# Connolly–Williams inversion for the fcc tetrahedron

## Statement

Let A and B atoms occupy the sites of an fcc lattice, and let the energy contain interactions of single sites and of nearest-neighbour pairs, triangles and tetrahedra. Let $E_0,\dots,E_4$ be the energies per atom of five reference structures, where $n$ is the number of B atoms on each nearest-neighbour tetrahedron:

| $n$ | Composition | Structure | Energy |
|---|---|---|---|
| 0 | A | fcc | $E_0=E_A$ |
| 1 | A₃B | L1₂ | $E_1=E_{A_3B}$ |
| 2 | AB | L1₀ | $E_2=E_{AB}$ |
| 3 | AB₃ | L1₂ | $E_3=E_{AB_3}$ |
| 4 | B | fcc | $E_4=E_B$ |

**Inversion.** The five interaction coefficients, defined below, are

$$
\begin{aligned}
v_0&=\tfrac1{16}(E_0+4E_1+6E_2+4E_3+E_4),\\
v_1&=\tfrac14(E_0+2E_1-2E_3-E_4),\\
v_2&=\tfrac38(E_0-2E_2+E_4),\\
v_3&=\tfrac14(E_0-2E_1+2E_3-E_4),\\
v_4&=\tfrac1{16}(E_0-4E_1+6E_2-4E_3+E_4).
\end{aligned}
$$

**Random alloy.** If each site independently carries A with probability $x$ and B with probability $1-x$, the expected energy per atom is

$$
E_{\rm R}(x)=\sum_{k=0}^4 v_k(2x-1)^k=\sum_{n=0}^4\binom4n x^{4-n}(1-x)^nE_n .
$$

**Convex hull.** In the plane of B fraction and energy per atom, every configuration lies on or above the lower convex hull of the five points $(n/4,\,E_n)$.

## Premises and conventions

1. The spin variable is $\sigma_i=+1$ for A and $\sigma_i=-1$ for B on site $i$. There are $N$ sites in a periodic block, large enough that the neighbours and clusters counted below are distinct.
2. Every configuration has one energy, taken at zero temperature and zero pressure after relaxation that keeps the assignment of atoms to fcc sites. Vibrational energy is left out.
3. With constants $J_k$ that do not depend on configuration or composition, the energy per atom is

$$
E=J_0+\frac1N\Big(J_1\sum_i\sigma_i+J_2\sum_{\rm pairs}\sigma_i\sigma_j+J_3\sum_{\rm triangles}\sigma_i\sigma_j\sigma_k+J_4\sum_{\rm tetrahedra}\sigma_i\sigma_j\sigma_k\sigma_l\Big).
$$

All clusters have nearest-neighbour edges, and each cluster is counted once. Let $\xi_k$ be the mean of the spin product over all clusters of $k$ sites, with $\xi_0=1$. Then

$$
E=\sum_{k=0}^4v_k\xi_k,\qquad v_k=m_kJ_k ,
$$

where $m_k$ is the number of $k$-site clusters per atom and $m_0=1$. The coefficients $v_k$ thus include the multiplicities.

## Proof

### Step 1: counting clusters

In units of half the cubic lattice parameter, the fcc sites are the integer triples with even sum. The twelve nearest neighbours of the origin are the permutations of $(\pm1,\pm1,0)$, so there are $m_2=12/2=6$ pairs per atom.

Take the pair formed by the origin and $b=(1,1,0)$. A neighbour $u$ of the origin is also a neighbour of $b$ if $|u-b|^2=4-2u\cdot b=2$, that is, if $u\cdot b=1$. This selects four sites:

$$
(1,0,1),\quad(1,0,-1),\quad(0,1,1),\quad(0,1,-1).
$$

Each pair therefore belongs to four triangles, because the symmetry of the lattice maps any nearest-neighbour pair onto any other. A triangle has three pairs, so $m_3=6\cdot4/3=8$.

Two of the four common neighbours are themselves nearest neighbours if their scalar product is 1. This joins $(1,0,1)$ to $(0,1,1)$ and $(1,0,-1)$ to $(0,1,-1)$, and joins no other two. Hence each triangle belongs to one tetrahedron and each pair to two. A tetrahedron has four triangles, so $m_4=8/4=2$. It also has four corners, so each site belongs to $2\cdot4=8$ tetrahedra. Finally, $m_1=1$.

Clusters of the same kind thus belong to equal numbers of tetrahedra. It follows that $\xi_k$ can be computed in two stages: average the spin product over the $\binom4k$ subsets of $k$ sites in one tetrahedron, then average over all tetrahedra.

### Step 2: the reference structures have uniform tetrahedra

Sort the sites by the parities of their three coordinates. The even-sum condition leaves four classes, which are four simple cubic sublattices. Two different sites of one sublattice differ by a vector with even components, whose length is at least 2, whereas nearest neighbours are $\sqrt2$ apart. The four corners of a nearest-neighbour tetrahedron therefore lie on four different sublattices.

The structure L1₂ has one sublattice filled by the minority species and three by the majority species. The structure L1₀ has two sublattices filled by each species. Every tetrahedron in the five reference structures consequently has the number $n$ given in the first table.

### Step 3: correlations of a tetrahedron

For a tetrahedron with $n$ B atoms, let $K_k(n)$ be the sum of the spin products over its subsets of $k$ sites. Expanding $\prod_{i=1}^4(1+z\sigma_i)$ gives

$$
(1+z)^{4-n}(1-z)^n=\sum_{k=0}^4K_k(n)z^k .
$$

The mean over the subsets is $X_{nk}=K_k(n)/\binom4k$. With rows $n=0,\dots,4$ and columns $k=0,\dots,4$,

$$
X=\begin{pmatrix}
1&1&1&1&1\\
1&\tfrac12&0&-\tfrac12&-1\\
1&0&-\tfrac13&0&1\\
1&-\tfrac12&0&\tfrac12&-1\\
1&-1&1&-1&1
\end{pmatrix}.
$$

By Step 2, the reference structure $n$ has $\xi_k=X_{nk}$, so its energy is

$$
E_n=\sum_{k=0}^4X_{nk}v_k .
$$

### Step 4: inversion by orthogonality

Multiply the generating functions for two variables $s$ and $t$, weight by $\binom4n$, and sum with the binomial theorem:

$$
\begin{aligned}
&\sum_{n=0}^4\binom4n\big[(1+s)(1+t)\big]^{4-n}\big[(1-s)(1-t)\big]^n\\
&\quad=\big[(1+s)(1+t)+(1-s)(1-t)\big]^4\\
&\quad=(2+2st)^4=16\sum_{k=0}^4\binom4k(st)^k .
\end{aligned}
$$

Comparing the coefficients of $s^kt^l$ gives

$$
\sum_{n=0}^4\binom4nK_k(n)K_l(n)=16\binom4k\delta_{kl}.
$$

Now multiply $E_n=\sum_kv_kK_k(n)/\binom4k$ by $\binom4nK_l(n)$ and sum over $n$. The right-hand side reduces to $16v_l$, so

$$
v_l=\frac1{16}\sum_{n=0}^4\binom4nK_l(n)E_n .
$$

The values of $K_l(n)$ follow from $X$ by multiplying column $l$ by $\binom4l$. For $l=2$ they are $6,0,-2,0,6$, which gives

$$
v_2=\frac{6E_0-12E_2+6E_4}{16}=\frac38(E_0-2E_2+E_4).
$$

For $l=4$ they are $1,-1,1,-1,1$, which gives the stated $v_4$. The rows $l=0,1,3$, with values $(1,1,1,1,1)$, $(4,2,0,-2,-4)$ and $(4,-2,0,2,-4)$, give the other three coefficients.

### Step 5: random alloy

The mean spin of a site is $x-(1-x)=2x-1$. Different sites are independent, so the expected spin product of $k$ different sites is $(2x-1)^k$. This proves the first form of $E_{\rm R}$.

Write $m=2x-1$ and insert the inversion formula:

$$
\begin{aligned}
\sum_{k=0}^4v_km^k&=\frac1{16}\sum_{n=0}^4\binom4nE_n\sum_{k=0}^4K_k(n)m^k\\
&=\frac1{16}\sum_{n=0}^4\binom4nE_n(1+m)^{4-n}(1-m)^n .
\end{aligned}
$$

Since $1+m=2x$ and $1-m=2(1-x)$, the powers of 2 combine to 16 and cancel the prefactor. The binomial form remains.

### Step 6: convex hull

In an arbitrary configuration, let $\rho_n$ be the fraction of tetrahedra with $n$ B atoms. Step 1 gives $\xi_k=\sum_n\rho_nX_{nk}$, and therefore

$$
E=\sum_{k=0}^4v_k\sum_{n=0}^4\rho_nX_{nk}=\sum_{n=0}^4\rho_nE_n .
$$

Each site belongs to the same number of tetrahedra, so the B fraction is $c=\sum_n\rho_nn/4$. The point $(c,E)$ is thus a weighted mean of the points $(n/4,E_n)$, with non-negative weights that sum to 1. It lies in their convex hull, and so on or above its lower boundary. $\blacksquare$

## Formation energies as input

Define the formation energy per atom by

$$
\Delta_n=E_n-\frac{(4-n)E_0+nE_4}4,\qquad\Delta_0=\Delta_4=0 .
$$

Because $X_{n1}=1-n/2$, the subtracted term equals $\tfrac12(E_0+E_4)+\tfrac12(E_0-E_4)X_{n1}$. It changes $v_0$ and $v_1$ and leaves $v_2,v_3,v_4$ unchanged. Denoting the changed coefficients by a tilde,

$$
\begin{aligned}
\tilde v_0&=\tfrac18(2\Delta_1+3\Delta_2+2\Delta_3),&\tilde v_1&=\tfrac12(\Delta_1-\Delta_3),\\
v_2&=-\tfrac34\Delta_2,&v_3&=\tfrac12(\Delta_3-\Delta_1),\\
v_4&=\tfrac18(-2\Delta_1+3\Delta_2-2\Delta_3).&&
\end{aligned}
$$

The binomial mean of $n$ is $4(1-x)$, so the subtracted term averages to $xE_0+(1-x)E_4$. The formation energy of the random alloy is therefore

$$
\Delta_{\rm R}(x)=4x^3(1-x)\Delta_1+6x^2(1-x)^2\Delta_2+4x(1-x)^3\Delta_3 .
$$

## Illustration: a model of fcc Al–Li with metastable Al₃Li

Let A be Al and B be Li. The model has assumed formation energies, relative to fcc Al and fcc Li, of −100 meV per atom for L1₂ Al₃Li, −130 meV per atom for L1₀ AlLi and −80 meV per atom for L1₂ AlLi₃. The inversion gives:

| Coefficient | Value (meV per atom) |
|---|---|
| $\tilde v_0$ | −93.8 |
| $\tilde v_1$ | −10.0 |
| $v_2$ | 97.5 |
| $v_3$ | 10.0 |
| $v_4$ | −3.75 |

The pair constant is $J_2=v_2/6$, or 16.2 meV per pair. Its positive sign means that the pair term favours unlike nearest neighbours, for which $\sigma_i\sigma_j=-1$.

At the composition of Al₃Li, $x=3/4$, the random alloy has $\Delta_{\rm R}=$ −73.4 meV per atom. Ordering it into L1₂ lowers the energy by $\Delta_{\rm R}-\Delta_1=$ 26.6 meV per atom.

The assumed energies satisfy $2\Delta_1<\Delta_2$, $2\Delta_2<\Delta_1+\Delta_3$ and $2\Delta_3<\Delta_2$. All five reference structures are therefore vertices of the lower hull, and by Step 6 no fcc configuration with a Li fraction of 1/4 has a lower energy than L1₂ Al₃Li.

Metastability enters through a competing AlLi phase outside the fcc lattice, with an assumed formation energy $\Delta_c$ of −220 meV per atom. At the composition of Al₃Li, the tie line from fcc Al to this phase has the energy $\Delta_c/2$. The L1₂ phase lies above it by $\Delta_1-\Delta_c/2=$ 10.0 meV per atom. In this model, Al₃Li is thus a ground state among fcc configurations, but is metastable against decomposition into fcc Al and the competing AlLi phase.

The random fcc alloy is compared with the fcc hull and with the tie line from fcc Al to the competing AlLi phase, for Li fractions up to 1/2 and with the assumed energies $\Delta_1=$ −100, $\Delta_2=$ −130, $\Delta_3=$ −80 and $\Delta_c=$ −220 meV per atom. Between pure Al and the composition AlLi, the random alloy lies above the hull, and the hull lies above the tie line. L1₂ Al₃Li is a vertex of the hull but lies slightly above the tie line.

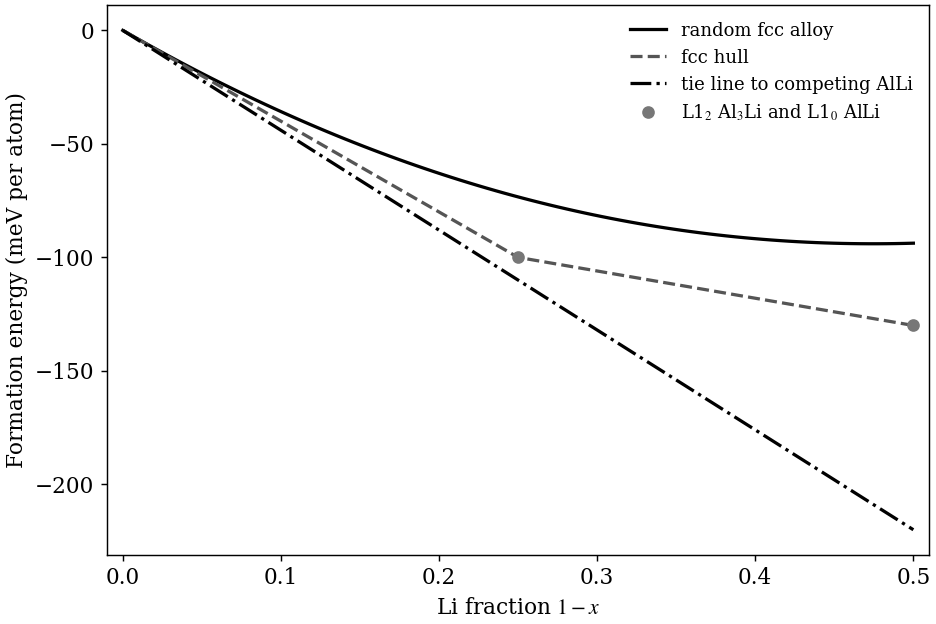

